## The sharp Fermi edge behind the five-halves law

In ballistic electron emission microscopy (BEEM) a tip injects electrons through a thin metal base into a semiconductor collector. If transverse momentum is conserved and the interface transmits in proportion to the normal velocity in the semiconductor, the collector current rises as $(qV-q\phi_B)^{5/2}$. This law also assumes that the electron supply from the tip ends abruptly at the tip's Fermi level. Here that assumption is dropped and the others are kept, for CoSi$_2$ on n-Si(111) at 77 K.

### Premises and conventions

The elementary charge is $q>0$, and $V>0$ raises the tip's Fermi level by $qV$ above that of the base. Base and collector share one Fermi level, which is the zero of the electron energy $E$. The barrier maximum lies at the interface, at $E=q\phi_B$. Define

$$
\varepsilon=E-q\phi_B,\qquad \Delta=qV-q\phi_B,\qquad \eta=\frac{\Delta}{k_BT}.
$$

The contact is modelled as follows.

1. Electrons cross the base and the interface elastically, with conserved transverse wave vector $\mathbf k_\parallel$.
2. The tip's supply to the interface, per unit energy and per unit area of $\mathbf k_\parallel$ space, is a constant $S$ times the occupation of the tip states. It doesn't depend on $V$ in the threshold window.
3. The conduction valley is parabolic, with its minimum at any wave vector $\mathbf k_0$. Several valleys with the same minimum energy add their currents and change the prefactor alone.
4. The interface is abrupt, with transmission $\mathcal T=4v_mv_z/(v_m+v_z)^2$, where $v_m$ and $v_z$ are the normal velocities in metal and semiconductor. For $v_z\ll v_m$ this becomes $\mathcal T=\tau v_z$ with $\tau=4/v_m$, taken as constant in the window.

### Where the sharp edge enters

Let $\boldsymbol\kappa=\mathbf k-\mathbf k_0$, and let $w_{ij}$ be the positive definite inverse-mass tensor of the valley. Completing the square in $\kappa_z$ gives

$$
\varepsilon=\frac{\hbar^2}{2}\sum_{ij}w_{ij}\kappa_i\kappa_j
=\varepsilon_\parallel+\frac{\hbar^2w_{zz}}{2}\left(\kappa_z+\frac{w_{xz}\kappa_x+w_{yz}\kappa_y}{w_{zz}}\right)^2 ,
$$

$$
\varepsilon_\parallel=\frac{\hbar^2}{2}\sum_{i,j=x,y}u_{ij}\kappa_i\kappa_j,\qquad
u_{ij}=w_{ij}-\frac{w_{iz}w_{jz}}{w_{zz}} .
$$

The normal velocity of a transmitted electron follows from $v_z=\hbar^{-1}\partial\varepsilon/\partial\kappa_z$:

$$
v_z=\sqrt{2w_{zz}(\varepsilon-\varepsilon_\parallel)} .
$$

A tilted valley therefore has the same square-root dependence as an isotropic one. The area element of transverse wave vectors, integrated over direction, is $2\pi\,d\varepsilon_\parallel/(\hbar^2\sqrt{\det u})$. With

$$
A=\frac{2\pi S\tau\sqrt{2w_{zz}}}{\hbar^2\sqrt{\det u}},\qquad
f(x)=\frac{1}{1+e^{x/k_BT}},
$$

the current from the tip is

$$
I_c=A\int_0^\infty d\varepsilon\,f(\varepsilon-\Delta)\int_0^{\varepsilon}d\varepsilon_\parallel\sqrt{\varepsilon-\varepsilon_\parallel}
=\frac{2A}{3}\int_0^\infty \varepsilon^{3/2}f(\varepsilon-\Delta)\,d\varepsilon .
$$

The temperature has not yet been restricted. The five-halves law follows when $f$ is replaced by a step that ends the integral at $\varepsilon=\Delta$:

$$
I_0=\frac{2A}{3}\int_0^\Delta\varepsilon^{3/2}d\varepsilon=\frac{4A}{15}\,\Delta^{5/2}\qquad(\Delta>0).
$$

With constant transmission the inner integral is proportional to $\varepsilon$ instead, and the same step gives a current proportional to $\Delta^2/2$.

The reverse flow from the collector to the tip contributes the same integral with $f(\varepsilon+q\phi_B)$ and a minus sign. Since $f(x)<e^{-x/k_BT}$, its ratio to the tip term for $\Delta\ge0$ is below $e^{-q\phi_B/k_BT}/F_{3/2}(0)$, where

$$
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .
$$

For an assumed barrier $q\phi_B=$ 0.65 eV this bound is 3.30 × 10⁻⁴³, so the reverse flow is omitted below.

### The first correction

Let $G(\varepsilon)=\tfrac25\varepsilon^{5/2}$ for $\varepsilon\ge0$. Integration by parts has no boundary term, because $G(0)=0$ and $f$ decays exponentially at large energy:

$$
\int_0^\infty\varepsilon^{3/2}f(\varepsilon-\Delta)\,d\varepsilon
=\int_0^\infty G(\varepsilon)\left[-f'(\varepsilon-\Delta)\right]d\varepsilon .
$$

The weight $-f'$ is even about $\varepsilon=\Delta$ and has a width of order $k_BT$. For $\eta\gg1$, expand $G$ about $\Delta$ in the interval $|\varepsilon-\Delta|<\Delta/2$. The regions outside this interval contribute terms that are exponentially small in $\eta$. Odd powers cancel, and the second moment is

$$
\int_{-\infty}^{\infty}x^2\left[-f'(x)\right]dx=\frac{\pi^2}{3}(k_BT)^2 .
$$

Since $G''(\Delta)=\tfrac32\Delta^{1/2}$, the integral becomes

$$
\frac25\Delta^{5/2}+\frac12\cdot\frac32\Delta^{1/2}\cdot\frac{\pi^2}{3}(k_BT)^2
=\frac25\Delta^{5/2}+\frac{\pi^2}{4}(k_BT)^2\Delta^{1/2},
$$

up to the fourth-moment term. Hence

$$
\boxed{\,I_c=\frac{4A}{15}\,\Delta^{5/2}\left[1+\frac{5\pi^2}{8}\left(\frac{k_BT}{\Delta}\right)^2+O(\eta^{-4})\right]}
$$

The correction is positive because $G$ is convex: electrons lifted above the tip's Fermi level gain more transmitted phase space than those removed below it lose. In absolute terms the added current is $\tfrac{\pi^2}{6}A(k_BT)^2\Delta^{1/2}$, which grows with voltage, while its ratio to $I_0$ falls as $\Delta^{-2}$.

For constant transmission the same steps with $G=\varepsilon^2/2$ give the factor $1+\tfrac{\pi^2}{3}\eta^{-2}$. The thermal correction is thus larger, by the ratio $15/8$, for the transmission that vanishes at threshold.

### The full thermal curve

The integral can also be kept whole:

$$
I_c=\frac{2A}{3}\,\Gamma\!\left(\tfrac52\right)(k_BT)^{5/2}F_{3/2}(\eta),\qquad
\frac{I_c}{I_0}=\frac{\Gamma(7/2)\,F_{3/2}(\eta)}{\eta^{5/2}} .
$$

It tests the first correction and covers the region near threshold where the expansion has no small parameter. At $\Delta=0$ the sharp-edge law gives zero, but the full curve gives a finite current. This current equals the value of the sharp-edge law at an excess energy

$$
\Delta_{\rm foot}=k_BT\left[\Gamma\!\left(\tfrac72\right)F_{3/2}(0)\right]^{2/5} .
$$

The local exponent follows from $dF_{3/2}/d\eta=F_{1/2}$:

$$
n=\frac{d\ln I_c}{d\ln\Delta}=\frac{\eta F_{1/2}(\eta)}{F_{3/2}(\eta)}
=\frac52-\frac{5\pi^2}{4\eta^2}+O(\eta^{-4}) .
$$

Thermal smearing therefore lowers the apparent exponent at large $\eta$, although it raises the current.

A barrier read from a plot of $I_c^{2/5}$ against $qV$ is displaced as well. Let $y=I_c^{2/5}$. Its slope is $dy/d\Delta=2ny/(5\Delta)$, so the tangent drawn at excess energy $\Delta$ reaches zero at $qV=q\phi_B-\delta$, with

$$
\delta=\Delta\left(\frac{5}{2n}-1\right)=\frac{\pi^2(k_BT)^2}{2\Delta}+O\!\left(\Delta\,\eta^{-4}\right).
$$

At large $\eta$ the sharp-edge reading thus gives too low a barrier.

### Size at the contact

At 77 K the thermal energy is $k_BT=$ 6.64 meV. Within the model the relative correction depends on $k_BT$ and $\Delta$ alone; the valley masses, the metal velocity and the tip supply cancel. The table compares the first correction $5\pi^2/(8\eta^2)$ with the full value $I_c/I_0-1$. The last two columns use the full curve.

| $\Delta$ (meV) | $\eta$ | First correction (%) | Full correction (%) | Local exponent $n$ | Barrier shift $\delta$ (meV) |
|---:|---:|---:|---:|---:|---:|
| 20 | 3.01 | 67.9 | 65.4 | 1.73 | 8.86 |
| 30 | 4.52 | 30.2 | 29.7 | 2.05 | 6.57 |
| 50 | 7.54 | 10.9 | 10.8 | 2.31 | 4.20 |
| 100 | 15.1 | 2.72 | 2.71 | 2.45 | 2.16 |

In each row the first correction lies above the full one. At $\Delta=$ 50 meV the leading formula for the barrier shift gives 4.35 meV, to be compared with 4.20 meV from the full curve. The foot at threshold corresponds to $\Delta_{\rm foot}=$ 10.1 meV.

For a chosen relative tolerance $p$, the first correction equals $p$ at

$$
\Delta_p=\pi k_BT\sqrt{\frac{5}{8p}} .
$$

With $p=$ 1 %, this excess energy is 165 meV. Closer to threshold the first correction exceeds the tolerance.

### Consequence for identifying the transmission

The local exponent of the full curve equals 2 at $\eta=$ 4.20, which at 77 K means $\Delta=$ 27.9 meV. An exponent of 2 read there with the sharp-edge rule would be assigned to constant transmission, although the current was derived with $\mathcal T\propto v_z$.

Constant transmission has its own thermal curve, proportional to $F_1(\eta)$, with local exponent $\eta F_0(\eta)/F_1(\eta)$. At the same $\eta$ this exponent is 1.69, below 2. The two transmission laws thus remain distinct at this point when both are evaluated at the contact's temperature. Fitting $F_{3/2}$ in place of the five-halves power adds no free parameter when $T$ is known: the unknowns are still $A$ and $\phi_B$.

How does the local exponent approach its sharp-edge value under each transmission law? The plot shows the exponents of the two full thermal curves against $\Delta$ at 77 K, with horizontal lines at the sharp-edge values 5/2 and 2. Both exponents rise from zero at threshold and approach their lines from below; the one for $\mathcal T\propto v_z$ passes through 2 on the way, where the one for constant transmission is still lower.

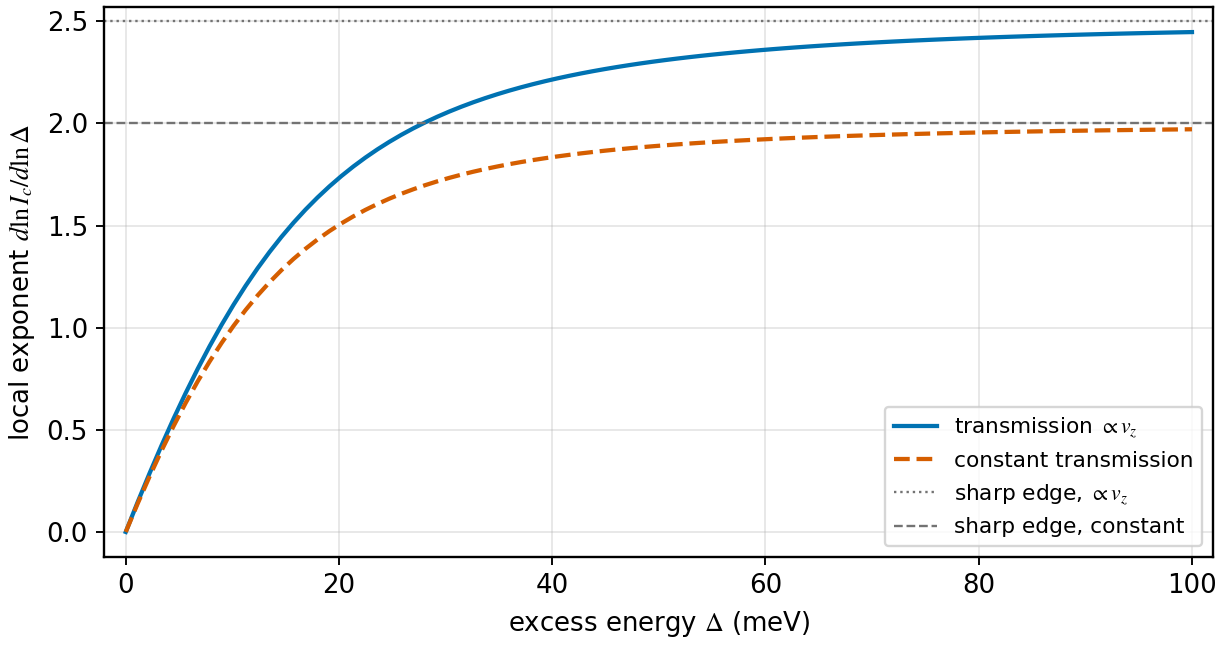

